QUESTION: Why is Kα1 : Kα2 equal to 2 : 1, and what does a 6j symbol have to do with it?

My Kα spectrum of a copper interconnect line has 630000 counts in the doublet after background subtraction. The profile is 1.85 times as high at the Kα1 centre as at the Kα2 centre. I was told that the intensities should be 2 : 1, and that L3M5 : L3M4 : L2M4 should be 9 : 1 : 5. Where do these ratios come from, and does my reading contradict the first one?

ANSWER

The ratios follow from angular momentum algebra, and your reading is compatible with 2 : 1 once the overlap of the two lines is taken into account. Five problems, each solved on the spot, lead there.

Conventions and premises:

• A vacancy starts in the subshell (l, j) and ends in (l′, j′). The electron goes the other way.
• K is 1s½, L2 is 2p½, L3 is 2p3/2, M4 is 3d3/2 and M5 is 3d5/2. Kα1 is the vacancy transition K → L3, and Kα2 is K → L2.
• "Intensity" means photons per unit time, integrated over the line.
• The subshells involved are filled apart from the one vacancy. Electrons are independent, their orbitals are the same before and after the transition, and emission is electric dipole.
• Within one multiplet, the photon frequency ω and the radial integral P are given common values.

PROBLEM 1. From a vacancy to a line strength

Show that the intensity of a line is proportional to

S(j, j′) = Σ |⟨l j m| r_q |l′ j′ m′⟩|², summed over m, m′ and q,

if the vacancy populations are statistical, N_j ∝ 2j+1, and spread evenly over m.

Solution. Let F be the state with all subshells filled, and let c_a remove the electron in state a. The vacancy moves from a to b, so the initial state is c_a|F⟩ and the final one c_b|F⟩. In the dipole operator Σ ⟨x|r_q|y⟩ c†_x c_y, the term that connects them has x = a and y = b. Since c†_a c_b c_a|F⟩ = −c_b|F⟩, the amplitude is −⟨a|r_q|b⟩. Its square is that of a single electron falling from b to a.

Summing the dipole emission rate over m′ and q, and averaging over m, gives for N_j vacancies

I = N_j · (4αω³/3c²) · S(j, j′)/(2j+1),

where α is the fine-structure constant. With N_j ∝ 2j+1 the factor 2j+1 cancels, and I ∝ S(j, j′) at common ω.

PROBLEM 2. Where the 6j symbol comes from

Write S(j, j′) so that its dependence on j and j′ is explicit.

Solution. The Wigner–Eckart theorem, in the convention

⟨j m|r_q|j′ m′⟩ = (−1)^(j−m) (j 1 j′; −m q m′) ⟨j‖r‖j′⟩,

puts all dependence on m, m′ and q into a 3j symbol (the semicolon separates its rows). The squares of these 3j symbols, summed over m, m′ and q, add up to 1. Hence S = |⟨j‖r‖j′⟩|².

The operator r_q acts on the orbital part and leaves the spin ½ alone. For such an operator the standard recoupling theorem gives, up to a sign,

⟨j‖r‖j′⟩ = √[(2j+1)(2j′+1)] {l j ½; j′ l′ 1} ⟨l‖r‖l′⟩.

Squaring removes the sign:

S(j, j′) = (2j+1)(2j′+1) {l j ½; j′ l′ 1}² B, with B = |⟨l‖r‖l′⟩|².

B contains P² and is common to the multiplet, so it drops out of every ratio below.

PROBLEM 3. The Kα doublet

Evaluate the ratio for a vacancy going from 1s to 2p.

Solution. Here l = 0, j = ½ and l′ = 1. A 6j symbol with a zero entry has a closed form, which gives

{0 ½ ½; j′ 1 1}² = 1/(2·3) = 1/6

for both j′ = 3/2 and j′ = ½. Therefore S = 2(2j′+1)B/6 = (2j′+1)B/3, and

Kα1 : Kα2 = 4 : 2 = 2 : 1.

There is also a way to see this without the 6j symbol. Each of the three 2p orbitals has the same total dipole strength to the 1s orbital. Every normalised 2p state, whatever its mixture of orbital and spin, therefore has the same strength to the 1s subshell. L3 holds four electrons that can fill the vacancy and L2 holds two.

Both lines start from the same level K, so no relative population of different levels enters this ratio.

PROBLEM 4. The L–M triplet

Find L3M5 : L3M4 : L2M4 for statistical vacancy populations.

Solution. First, L2M5 is absent, because ½, 1 and 5/2 cannot form a triangle. For the other three, use the orthogonality of 6j symbols:

Σ_j′ (2j′+1) {l j ½; j′ l′ 1}² = 1/(2l+1),
Σ_j (2j+1) {l j ½; j′ l′ 1}² = 1/(2l′+1).

Inserted into S, these give two sum rules:

• All lines from one initial level j add up to (2j+1)B/(2l+1).
• All lines to one final level j′ add up to (2j′+1)B/(2l′+1).

Call the strengths x = L3M5, y = L3M4 and z = L2M4. The first rule compares L3 with L2, and the second compares M5 with M4:

x + y = 2z,
x = (3/2)(y + z).

Subtracting the second from the first gives y = 2z − (3/2)y − (3/2)z... collected on one side, (5/2)y = z/2, so z = 5y. Then x = 2z − y = 9y, and

L3M5 : L3M4 : L2M4 = 9 : 1 : 5.

The 6j symbols give the same result directly:

L3M5: 4·6 · 1/20 = 6/5
L3M4: 4·4 · 1/120 = 2/15
L2M4: 2·4 · 1/12 = 2/3

Here the populations do matter. If N(L3)/N(L2) = p instead of 2, the formula of Problem 1 turns the ratio into 9p/2 : p/2 : 5. The two lines from L3 keep their ratio 9 : 1, while their weight against L2M4 changes.

PROBLEM 5. Your copper line

Divide the 630000 counts between Kα1 and Kα2, and decide whether a height ratio of 1.85 contradicts 2 : 1.

Solution. Apply the premises above to the 1s and 2p subshells of copper, and let absorption in the sample and detector efficiency be the same for both lines. The evenly spread K vacancy has no preferred direction, so its emission is isotropic and a detector on one side sees the ratio of Problem 3. The predicted areas are

Kα1: (2/3) · 630000 = 4.20 × 10⁵ counts,
Kα2: (1/3) · 630000 = 2.10 × 10⁵ counts.

In the equal-width model below, the height ratio differs from the area ratio because each line adds its tail at the other's centre. As a model of the recorded profile, take two Lorentzians of equal full width at half maximum w, separated by Δ. I use the assumed values w = 10 eV and Δ = 20 eV; put in your own fitted ones. At the distance Δ from its centre, a Lorentzian has fallen to the fraction

u = 1/[1 + (2Δ/w)²] = 0.0588

of its maximum. With equal widths, the maxima of the separate lines are in the ratio of their areas, A = area(Kα1)/area(Kα2). The height ratio of the summed profile at the two centres is therefore

H = (A + u)/(1 + A u).

For A = 2 this is (2 + u)/(1 + 2u), which is below 2 for every u > 0. The model gives H = 1.84.

The height ratio H for A = 2 is plotted below against the common width w, with the separation held at Δ = 20 eV. It starts close to the area ratio for narrow lines and falls as they broaden and overlap more. It passes through your reading of 1.85 close to the assumed width of 10 eV.

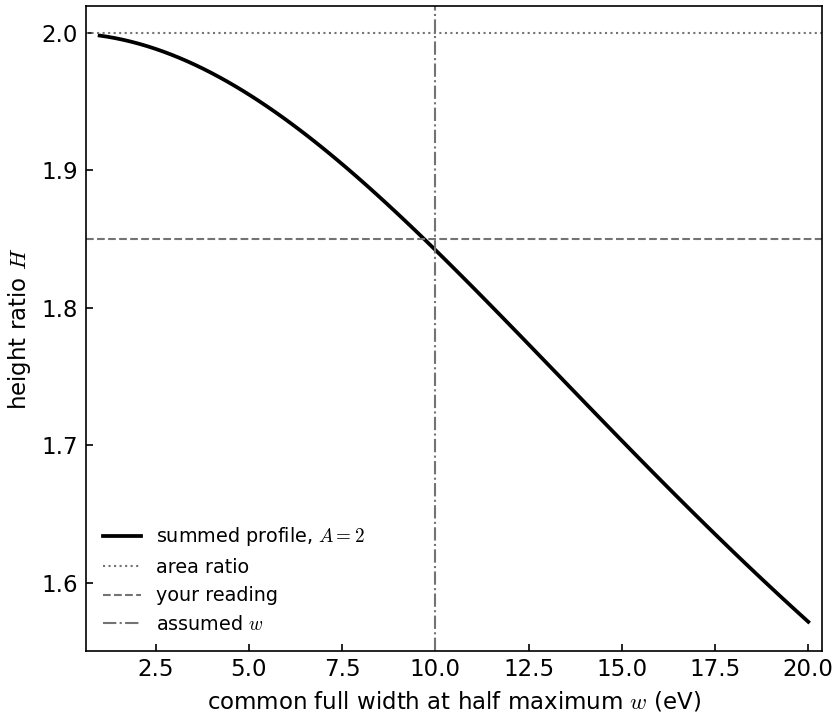

To go from your reading to the areas, solve for A:

A = (H − u)/(1 − H u).

With H = 1.85 this yields A = 2.01, which agrees with 2 to within 1 percent. In this model your reading does not contradict the 2 : 1 rule: the height ratio is lowered by overlap, while the area ratio remains that of four L3 electrons to two L2 electrons.